COMMENT 1. On "the rates add".
Silicon oxidises in dry O2 under an ultraviolet lamp. Compare temperatures at one oxide thickness, one O2 pressure and one lamp flux. The premises are:

  R = Rt + Rp,  Rt = At exp(−βEt),  Rp = Ap exp(−βEp),  β = 1/(kT).

Here R is thickness grown per unit time, k is the Boltzmann constant, Rt is the thermal rate and Rp the photon-driven one. The prefactors At, Ap > 0 and the energies Et > Ep > 0 do not depend on T. The local apparent energy is defined as E = −d ln R/dβ. Since dRt/dβ = −Et Rt and dRp/dβ = −Ep Rp,

  E = (Rt Et + Rp Ep)/(Rt + Rp).

The weights are the rates themselves, so they change with temperature.

COMMENT 2. On "E depends on five parameters".
The quantities E, At, Ap, Et, Ep and kT carry two independent dimensions, velocity and energy. That leaves four dimensionless groups. Adding the same energy to Et and Ep multiplies both rates by one factor and leaves the weights alone. Hence E − Ep depends on the energies through Δ = Et − Ep. With ρ = At/Ap and

  r = Rt/Rp = ρ exp(−βΔ),  x = −ln r = βΔ − ln ρ,

the result collapses onto one curve:

  (E − Ep)/Δ = w = r/(1 + r) = 1/(1 + exp x).

The number w is the thermal share of the growth rate.

COMMENT 3. On "E moves from Ep to Et".
Differentiating w gives dE/dβ = −Δ² w(1 − w), or

  dE/dT = Δ² w(1 − w)/(kT²) > 0.

So E rises with temperature. For T → 0, r → 0 and E → Ep. For T → ∞, however, r tends to ρ and not to infinity, so

  E → Et − Δ/(1 + ρ).

The upper limit approaches Et when ρ ≫ 1. The first correction at small βΔ is

  E = Ep + Δρ/(1 + ρ) − βΔ²ρ/(1 + ρ)² + …

This covers both high temperature and nearly equal energies, because both make βΔ small at fixed ρ.

COMMENT 4. On "one channel dominates".
Expanding w on either side gives

  r ≪ 1:  E = Ep + Δr − Δr² + …
  r ≫ 1:  E = Et − Δ/r + Δ/r² − …

The exact departures are Δr/(1 + r) from Ep and Δ/(1 + r) from Et. Keeping the first correction alone therefore overstates the departure by the fraction r in the first case and 1/r in the second.

COMMENT 5. On "the crossover temperature".
Equal rates mean x = 0, hence

  kT* = Δ/ln ρ.

A finite positive T* requires ρ > 1. If ρ ≤ 1, then r < 1 at every finite temperature and the photon channel stays the faster one. Around T*,

  E = (Et + Ep)/2 − Δx/4 + Δx³/48 − …

The thermal share goes from 1/10 to 9/10 as x goes from ln 9 to −ln 9. This takes an interval 2 ln 9/Δ in β, so a larger Δ gives a sharper crossover on the Arrhenius axis.

COMMENT 6. On "a brighter lamp".
Assume that Ap is proportional to flux, and let f be the flux divided by a reference flux. With r and ρ kept for f = 1, the rate ratio becomes r/f, so

  weak lamp, f ≪ r:    E = Et − Δf/r + …
  strong lamp, f ≫ r:  E = Ep + Δr/f − …

The crossover flux at a given temperature is f* = r. Multiplying At by a factor acts on E as dividing the flux by that factor. The crossover temperature follows kT* = Δ/(ln ρ − ln f) for f < ρ, and therefore

  dT*/d ln f = kT*²/Δ.

More light moves the crossover to higher temperature.

COMMENT 7. On "a larger Et gives a larger E".
Hold T, At, Ap and the other energy fixed. Then

  ∂E/∂Ep = (1 − w)(1 + βΔw) > 0,
  ∂E/∂Et = w[1 − βΔ(1 − w)].

The second derivative changes sign: raising Et raises the thermal term's energy but shrinks its weight. With u = βΔ the turning point obeys (u − 1) exp u = ρ. The left side increases with u > 0, so there is one such point, a maximum:

  u = 1 + W(ρ/e),  E − Ep = kT W(ρ/e).

Here e is the base of natural logarithms and W(z) is the positive solution of W exp W = z. Far beyond the maximum, E − Ep falls as Δρ exp(−βΔ).

COMMENT 8. On "numbers for the lamp furnace".
Take a model with assumed energies Et = 2.0 eV and Ep = 1.0 eV. At 800 °C and f = 1, let the assumed rates be Rt = 0.002 nm/s and Rp = 0.003 nm/s. All numbers below belong to this model.

  T (°C)    Rt/Rp    w    E (eV)
  700    0.219    0.180    1.18
  800    0.667    0.400    1.40
  900    1.68    0.626    1.63

The rates cross at T* = 842 °C. The share w runs from 1/10 to 9/10 between 647 and 1140 °C, a range that contains the whole furnace window. Neither single-channel limit is reached there.

The crossover lies inside the window for f between 0.219 and 1.68. Doubling the flux from f = 1 puts it at 921 °C, above the window. In the limit T → ∞, E stays 0.0302 meV below Et.

Lamps with f = 1/10, 1 and 10 are compared in the plot of E against temperature, with Et = 2.0 eV, Ep = 1.0 eV and the thermal prefactor held fixed. At every temperature shown, the brighter lamp gives the lower E. Each curve meets the horizontal line at its own crossover temperature, which moves to the right as f grows.

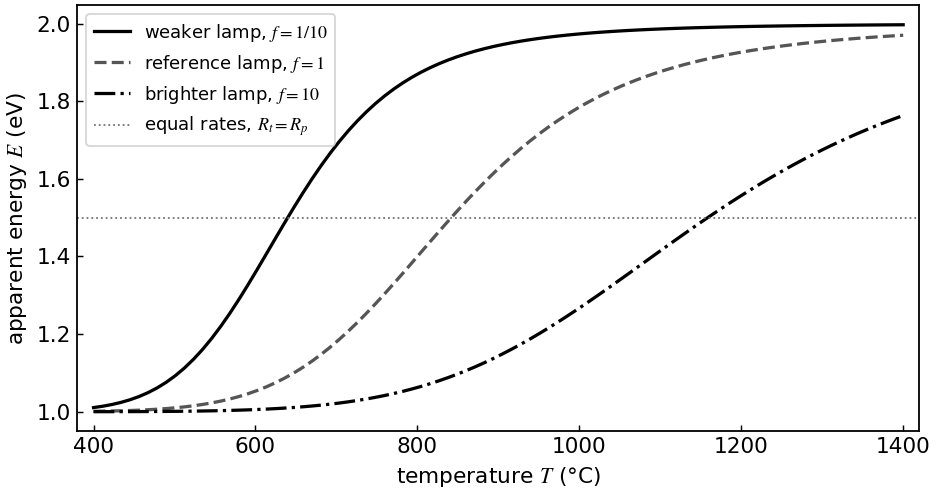

At 800 °C the maximum of Comment 7 lies at Δ = 0.777 eV. The model's Δ is larger, so a further increase of Et at fixed prefactors lowers E.

COMMENT 9. On "the slope between two temperatures".
A two-point slope is the average of E over β, not its value at either end:

  E₁₂ = ln(R₂/R₁)/(β₁ − β₂) = Ep + ln[(1 + r₂)/(1 + r₁)]/(β₁ − β₂).

Between 700 and 900 °C the model gives E₁₂ = 1.39 eV. This single number belongs to neither channel.

COMMENT 10. On "subtract the dark rate".
At equal temperature and thickness, lamp-on minus lamp-off growth is Rp, whose apparent energy is Ep. Suppose instead that the lamp does nothing but warm the silicon by a small fixed δT. To first order the difference is then

  δR = Rt Et δT/(kT²) = k Et β² Rt δT,

with apparent energy Et − 2kT. At 800 °C the model gives 1.82 eV for this heating signal, against 1.0 eV for the photon channel. The temperature dependence of the difference thus separates the two causes in the model.